Question: Specific-heat jump of a silicide with two gaps

I am modelling Lu₂Fe₃Si₅ as a clean, weak-coupling superconductor with two bands, each with its own isotropic gap. A single isotropic gap gives ΔC/(γₙT_c) = 12/(7ζ(3)) = 1.43. Each of my bands is fully and isotropically gapped, so why should the total jump be any different? And can unequal gaps ever push it above the one-gap value?

Answer

Unequal gaps lower the jump. Both bands share one T_c and one amplitude, so neither follows the one-gap law on its own. The five problems below build the formula, prove the bound and evaluate a two-band model.

Conventions and premises

• N is the total normal density of states at the Fermi level, per spin and volume, taken as constant over the pairing range.
• ⟨X⟩ is the average over all Fermi-surface sheets, weighted by density of states, with ⟨1⟩ = 1.
• ξ is the normal-state energy measured from the Fermi level. The gap Δ(k) is real, the pairing is spin-singlet, and E = √(ξ² + Δ²).
• The dimensionless pairing interaction u(k,k′) is real, symmetric and independent of temperature; positive u attracts.
• The superconductor is clean, uniform, in zero field and treated in mean-field theory. The cutoff ε_c is the same on all sheets, and the limit ε_c/(k_BT_c) → ∞ is taken wherever the integrals converge.
• C is the electronic specific heat per volume, and ΔC is its superconducting minus its normal value just below T_c.

The weak-coupling gap equation is

Δ(k) = ⟨u(k,k′) Δ(k′) P(Δ(k′),T)⟩ over k′,
P(Δ,T) = ∫₀^ε_c dξ tanh(E/2k_BT)/E.

PROBLEM 1. Expand P to second order in Δ near T_c.

Solution. At Δ = 0, substitute v = ξ/(k_BT). Temperature then enters through the upper limit ε_c/(k_BT) alone, where tanh(v/2) → 1. Hence

P(0,T) − P(0,T_c) = ln(T_c/T).

For the Δ² term, use the series

tanh(E/2k_BT)/E = 4k_BT Σₙ 1/(ωₙ² + E²), ωₙ = (2n+1)πk_BT, n = 0, 1, 2, …

The coefficient of Δ² is

−4k_BT Σₙ ∫₀^∞ dξ/(ωₙ² + ξ²)² = −πk_BT Σₙ 1/ωₙ³,

because each integral equals π/(4ωₙ³). With Σₙ 1/(2n+1)³ = 7ζ(3)/8,

P(Δ,T) = P(0,T_c) + ln(T_c/T) − bΔ² + O(Δ⁴),
b = 7ζ(3)/(8π²k_B²T²).

PROBLEM 2. Find the gap just below T_c for a general u(k,k′).

Solution. At T_c the gap equation is linear. Its solution Ω(k) obeys

⟨u(k,k′)Ω(k′)⟩ over k′ = λΩ(k), λP(0,T_c) = 1.

P(0,T) grows on cooling, so the largest eigenvalue λ sets T_c. Take λ to be positive, nondegenerate and separated from the other eigenvalues μ.

Below T_c write Δ = ΨΩ + δ with ⟨Ωδ⟩ = 0. In the part of the gap equation orthogonal to Ω, the linear terms multiply each component of δ by 1 − μP(0,T), which stays nonzero near T_c. The source of δ is cubic in the gap, so δ = O(Ψ³). To leading order, therefore, Δ(k,T) = Ψ(T)Ω(k).

Now multiply the full gap equation by Ω(k) and average. The symmetry of u gives

⟨ΩΔ⟩ = λ⟨ΩΔP⟩.

Insert Problem 1 and λP(0,T_c) = 1:

ln(T_c/T) ⟨ΩΔ⟩ = b⟨ΩΔ³⟩.

With Δ = ΨΩ this becomes

Ψ² = [⟨Ω²⟩/(b⟨Ω⁴⟩)] ln(T_c/T).

PROBLEM 3. Derive the specific-heat jump.

Solution. The quasiparticles are independent fermions with occupation f(E) = 1/(e^{E/k_BT} + 1). Their entropy per k state is

s(E) = 2k_B[ln(1 + e^{−E/k_BT}) + (E/k_BT) f(E)],

which is even in E and satisfies ds/dE = (2E/T) ∂f/∂E. Since E² = ξ² + Δ², the first-order change of s is Δ²/(2ξ) · ds/dξ = (Δ²/T) ∂f/∂ξ. Integrating over ξ from −∞ to ∞ gives

S_s − S_n = −N⟨Δ²⟩/T + O(Δ⁴).

With C = T dS/dT, and with Δ = 0 at T_c,

ΔC = −N d⟨Δ²⟩/dT at T_c.

Problem 2 gives ⟨Δ²⟩ = [⟨Ω²⟩²/(b⟨Ω⁴⟩)] ln(T_c/T), so

ΔC = [8π²k_B²NT_c/(7ζ(3))] ⟨Ω²⟩²/⟨Ω⁴⟩.

Divide by γₙT_c, where γₙ = (2π²/3)k_B²N:

ΔC/(γₙT_c) = [12/(7ζ(3))] ⟨Ω²⟩²/⟨Ω⁴⟩.

Rescaling Ω by a constant leaves this ratio unchanged, as it must, since the normalisation of Ω is arbitrary.

PROBLEM 4. Show that the one-gap value is an upper bound, and find when it is reached.

Solution. The average of a square cannot be negative:

0 ≤ ⟨(Ω² − ⟨Ω²⟩)²⟩ = ⟨Ω⁴⟩ − ⟨Ω²⟩².

This is the Cauchy–Schwarz inequality for the functions Ω² and 1. Hence

ΔC/(γₙT_c) ≤ 12/(7ζ(3)) = 1.426.

Equality requires Ω² = ⟨Ω²⟩ everywhere on the Fermi surface, apart from parts of zero weight. The magnitude of the gap must be constant; its sign may change from sheet to sheet.

Two cases show the reduction:

• One cylindrical sheet with uniform weight and Ω = cos 2φ has ⟨Ω²⟩ = 1/2 and ⟨Ω⁴⟩ = 3/8. The factor is 2/3 and the jump is 0.951.
• Two isotropic gaps with density-of-states fractions n₁ and n₂ = 1 − n₁, and gap ratio ρ = Ω₂/Ω₁, have the factor

r = (n₁ + n₂ρ²)²/(n₁ + n₂ρ⁴).

In the second case, with Ω₁ = 1, ⟨Ω⁴⟩ − ⟨Ω²⟩² = n₁n₂(1 − ρ²)². If both bands carry weight, the bound is reached for ρ = ±1 and for no other ratio.

The bound for two isotropic gaps is illustrated by plotting the jump against the gap ratio ρ, with the fraction n₁ held fixed along each curve. All the curves touch the one-gap value at ρ = ±1 and lie below it elsewhere. At ρ = 0, where band 2 has no gap, the jump is the fraction n₁ of the one-gap value.

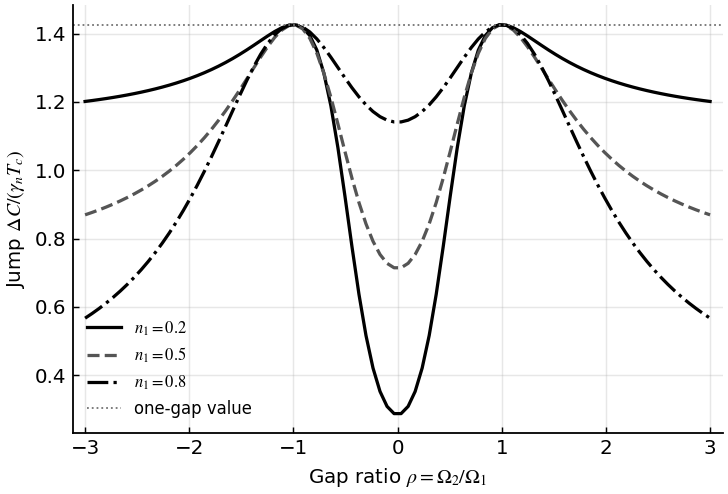

PROBLEM 5. Apply the result to a two-gap model of Lu₂Fe₃Si₅. Band 1 has the assumed fraction n₁ = 0.4 of the density of states. The assumed couplings are u₁₁ = 0.6 and u₂₂ = 0.2 within the bands and u₁₂ = 0.1 between them. Find the gap ratio near T_c and the jump.

Solution. These four inputs are model parameters, so the results belong to the model and are not measured properties of the compound. The eigenvalue equation of Problem 2 becomes

n₁u₁₁Ω₁ + n₂u₁₂Ω₂ = λΩ₁,
n₁u₁₂Ω₁ + n₂u₂₂Ω₂ = λΩ₂.

Its larger eigenvalue is

λ = ½{n₁u₁₁ + n₂u₂₂ + √[(n₁u₁₁ − n₂u₂₂)² + 4n₁n₂u₁₂²]} = 0.257.

The first line then gives the gap ratio:

ρ = (λ − n₁u₁₁)/(n₂u₁₂) = 0.291.

With n₂ = 0.6, the reduction factor is r = 0.503, and

ΔC/(γₙT_c) = 1.43 × 0.503 = 0.717.

To see where the jump is lost, compare each band with the one-gap law Δ² = ln(T_c/T)/b. Problem 2 gives

Δᵢ² = gᵢ ln(T_c/T)/b, gᵢ = Ωᵢ²⟨Ω²⟩/⟨Ω⁴⟩.

Since ΔC is the weighted sum of the slopes of Δᵢ², each gᵢ is also the jump of band i relative to a one-gap band with the same density of states:

Band 1: weight 0.4, gᵢ = 1.12
Band 2: weight 0.6, gᵢ = 0.0944
Weighted sum: r = 0.503

Band 1 exceeds the one-gap value, but band 2 falls short by enough to bring the total below it. That answers your first question: an isotropic gap on each band does not give each band the one-gap temperature slope.

Changing the sign of u₁₂ leaves λ unchanged and reverses the sign of ρ. The jump contains even powers of ρ alone, so it cannot tell equal from opposite gap signs in this model.

As for your second question, no choice of n₁ or ρ can lift the jump above 12/(7ζ(3)) under the stated premises. A measured electronic jump above that value would mean that at least one of the premises fails.